# Appendix: The conduction-band mass with upper p-like bands

**Conventions and premises.** The crystal has zinc-blende symmetry (point group $T_d$), and $m_0$ is the free-electron mass. Energies at $\Gamma$ are counted from the valence-band top $\Gamma_8^v$. The levels are

| Level | Origin | Energy |
|---|---|---|
| $\Gamma_7^v$ | valence triplet $X,Y,Z$ | $-\Delta_0$ |
| $\Gamma_8^v$ | valence triplet $X,Y,Z$ | $0$ |
| $\Gamma_6^c$ | s-like state $S$ | $E_0$ |
| $\Gamma_7^c$ | upper triplet $X',Y',Z'$ | $E_0'$ |
| $\Gamma_8^c$ | upper triplet $X',Y',Z'$ | $E_0'+\Delta_0'$ |

with $0<E_0<E_0'$ and positive $\Delta_0$, $\Delta_0'$. Spin-orbit coupling is kept inside each p-like triplet. Its matrix elements between different sets of bands and its contribution to the $k$-linear operator are set to zero. The momentum strengths are the energies

$$E_P=\frac{2}{m_0}|\langle S|p_z|Z\rangle|^2,\qquad E_P'=\frac{2}{m_0}|\langle S|p_z|Z'\rangle|^2 .$$

## Problem 1. The mass as a sum over bands

Expand the $\Gamma_6^c$ energy to second order in $\mathbf k$ and read off $m_0/m^*$.

**Solution.** The periodic parts of the Bloch functions obey the Hamiltonian

$$H_{\mathbf k}=H_0+\frac{\hbar^2k^2}{2m_0}+\frac{\hbar}{m_0}\,\mathbf k\cdot\mathbf p .$$

The state $S$ is invariant under $T_d$, while $\mathbf p$ transforms as a vector. Hence $\langle S|\mathbf p|S\rangle=0$, and there is no term linear in $k$.

In second order, $k_ik_j$ multiplies operators acting on the doublet $S\uparrow,S\downarrow$. The products $k_ik_j$ contain the representations $A_1$, $E$ and $T_2$. The operators on the doublet are the identity ($A_1$) and the Pauli matrices ($T_1$). The one invariant combination is $k^2$ times the identity, so the mass is isotropic and the same for both spins. It can therefore be found from $S\uparrow$ with $\mathbf k$ along $z$:

$$E(k)=E_0+\frac{\hbar^2k^2}{2m_0}+\frac{\hbar^2k^2}{m_0^2}\sum_n\frac{|\langle S\uparrow|p_z|n\rangle|^2}{E_0-E_n}.$$

Setting this equal to $E_0+\hbar^2k^2/2m^*$ gives

$$\frac{m_0}{m^*}=1+\frac{2}{m_0}\sum_n\frac{|\langle S\uparrow|p_z|n\rangle|^2}{E_0-E_n}.$$

A band that $p_z$ couples to $S\uparrow$ raises the inverse mass if it lies below $E_0$ and lowers it if it lies above.

## Problem 2. How spin-orbit coupling divides the strength

Find the weights of $Z\uparrow$ in the $\Gamma_8$ and $\Gamma_7$ levels of a p-like triplet with splitting $\Delta$.

**Solution.** Within the triplet, spin-orbit coupling has the form $(2\Delta/3)\,\mathbf L\cdot\mathbf S/\hbar^2$, where $\mathbf L$ acts as an angular momentum with $l=1$. The state $Z\uparrow$ has $m_l=0$ and $m_j=1/2$. It couples to the state with $m_l=1$ and spin down. In this order of the two states,

$$\frac{\mathbf L\cdot\mathbf S}{\hbar^2}=\begin{pmatrix}0&1/\sqrt2\\1/\sqrt2&-1/2\end{pmatrix}.$$

The eigenvalues $\lambda$ satisfy $\lambda^2+\lambda/2-1/2=0$, so $\lambda=1/2$ or $\lambda=-1$. The first belongs to $j=3/2$ ($\Gamma_8$) and the second to $j=1/2$ ($\Gamma_7$). Their energies differ by $(2\Delta/3)(3/2)=\Delta$, as required.

For an eigenvector $(a,b)$, the first row gives $b=\sqrt2\,\lambda a$. Normalization then yields

$$a^2=\frac{1}{1+2\lambda^2}=\begin{cases}2/3&(\Gamma_8)\\[2pt]1/3&(\Gamma_7).\end{cases}$$

## Problem 3. The valence bands

Evaluate the contribution $V$ of $\Gamma_8^v$ and $\Gamma_7^v$ to $m_0/m^*$.

**Solution.** The twofold rotations about the cubic axes make $\langle S|p_z|X\rangle$ and $\langle S|p_z|Y\rangle$ vanish. Since $p_z$ leaves the spin unchanged, $S\uparrow$ couples to the valence triplet through $Z\uparrow$ alone. The total strength $E_P$ is divided by the weights of Problem 2. The energy denominators are $E_0-0=E_0$ for $\Gamma_8^v$ and $E_0-(-\Delta_0)=E_0+\Delta_0$ for $\Gamma_7^v$. Thus

$$V=\frac{E_P}{3}\left[\frac{2}{E_0}+\frac{1}{E_0+\Delta_0}\right].$$

Both terms are positive, so the valence bands raise the inverse mass.

## Problem 4. The upper p-like conduction bands

Evaluate the contribution of $\Gamma_8^c$ and $\Gamma_7^c$, and determine its sign.

**Solution.** The triplet $X',Y',Z'$ has the same symmetry as $X,Y,Z$, so the same selection rule and weights apply. The denominators are now

$$E_0-(E_0'+\Delta_0')\quad(\Gamma_8^c),\qquad E_0-E_0'\quad(\Gamma_7^c),$$

and both are negative. The contribution is $-U$ with

$$U=\frac{E_P'}{3}\left[\frac{2}{E_0'+\Delta_0'-E_0}+\frac{1}{E_0'-E_0}\right]>0 .$$

The double weight goes with the higher level, $\Gamma_8^c$. As long as the total inverse mass is positive, subtracting $U$ makes the electron heavier.

## Problem 5. The Hermann-Weisbuch formula

Collect all contributions. Then find how the mass responds to $E_0$ when the other parameters are fixed.

**Solution.** Let $C$ denote the part of the sum in Problem 1 that comes from all remaining bands. Then

$$\boxed{\frac{m_0}{m^*}=1+\frac{E_P}{3}\left[\frac{2}{E_0}+\frac{1}{E_0+\Delta_0}\right]-\frac{E_P'}{3}\left[\frac{2}{E_0'+\Delta_0'-E_0}+\frac{1}{E_0'-E_0}\right]+C}$$

Differentiation at fixed $E_P$, $E_P'$, $\Delta_0$, $E_0'$, $\Delta_0'$ and $C$ gives $d(m_0/m^*)/dE_0=-D$, where

$$D=\frac{E_P}{3}\left[\frac{2}{E_0^2}+\frac{1}{(E_0+\Delta_0)^2}\right]+\frac{E_P'}{3}\left[\frac{2}{(E_0'+\Delta_0'-E_0)^2}+\frac{1}{(E_0'-E_0)^2}\right].$$

Since $D>0$, a wider gap lowers the inverse mass in two ways: the valence bands move away from the conduction edge, and the upper bands come closer to it. For the mass itself,

$$\frac{d}{dE_0}\left(\frac{m^*}{m_0}\right)=\left(\frac{m^*}{m_0}\right)^2D .$$

## Problem 6. Application to a model of Al$_x$Ga$_{1-x}$As

Treat the alloy as a periodic virtual crystal of zinc-blende symmetry, with $x$ from 0 to 0.4. Use the following assumed model parameters:

- gap $E_0(x)=E_{00}+bx$, with $E_{00}$ = 1.5 eV and $b$ = 1.3 eV;
- valence splitting $\Delta_0$ = 0.34 eV;
- upper levels given by $E_0'$ = 4.5 eV and $\Delta_0'$ = 0.2 eV;
- momentum strengths $E_P$ = 28 eV and $E_P'$ = 6 eV;
- remaining bands $C$ = −2.

All parameters except the gap are taken as independent of $x$. Find the mass at the $\Gamma_6^c$ edge, the effect of the upper bands, and the initial slope of the mass with composition.

**Solution.** Inserting the parameters into $m_0/m^*=1+V-U+C$ gives

| $x$ | $E_0$ (eV) | $V$ | $U$ | $m_0/m^*$ | $m^*/m_0$ |
|---|---|---|---|---|---|
| 0 | 1.50 | 17.5 | 1.92 | 14.6 | 0.0685 |
| 0.2 | 1.76 | 15.1 | 2.09 | 12.0 | 0.0836 |
| 0.4 | 2.02 | 13.2 | 2.30 | 9.90 | 0.101 |

The mass grows with $x$ throughout this range, because $E_0$ rises with $x$, $D$ is positive and the inverse mass stays positive.

To isolate the upper bands, set $E_P'=0$ and keep everything else. The mass ratio $m^*/m_0$ then becomes 0.0605 at $x=0$ and 0.0820 at $x$ = 0.4. Both values lie below those in the table, so the upper bands make the model electron heavier at both ends of the range.

The upper bands also contribute to the change with composition. Between the two end compositions, the inverse mass falls by the decrease of $V$ plus the increase of $U$. The share due to $U$ is

$$\frac{U(x_c)-U(0)}{V(0)-V(x_c)+U(x_c)-U(0)},\qquad x_c=\text{upper end of the range},$$

which equals 8.13 %.

The initial slope follows from Problem 5 and $dE_0/dx=b$:

$$\left.\frac{d(m^*/m_0)}{dx}\right|_{x=0}=b\left(\frac{m^*}{m_0}\right)^2D .$$

With $m^*$ and $D$ taken at $x=0$, its value is 0.0711. Continuing this tangent to $x$ = 0.4 gives $m^*/m_0$ = 0.0969, which is smaller than the 0.101 from the full formula. Within the model, linear extrapolation from $x=0$ therefore underestimates the mass at the upper end of the composition range.

The linear extrapolation from $x=0$ is drawn against the full formula for $m^*/m_0$, together with the result for $E_P'=0$; the gap follows $E_0(x)$, and the other parameters are fixed at $\Delta_0$ = 0.34 eV, $E_0'$ = 4.5 eV, $\Delta_0'$ = 0.2 eV, $E_P$ = 28 eV, $C$ = −2 and, where the upper bands are kept, $E_P'$ = 6 eV. The full curve bends upward away from its tangent. The curve without the upper bands lies below the full one throughout, and the distance between them grows with $x$.

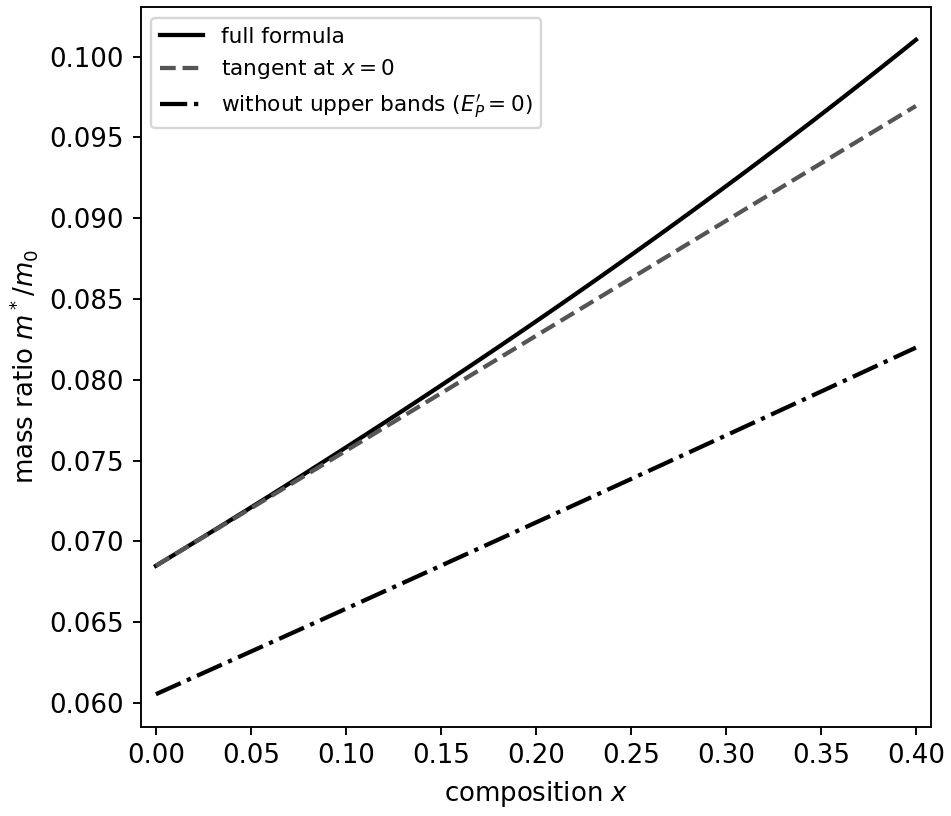

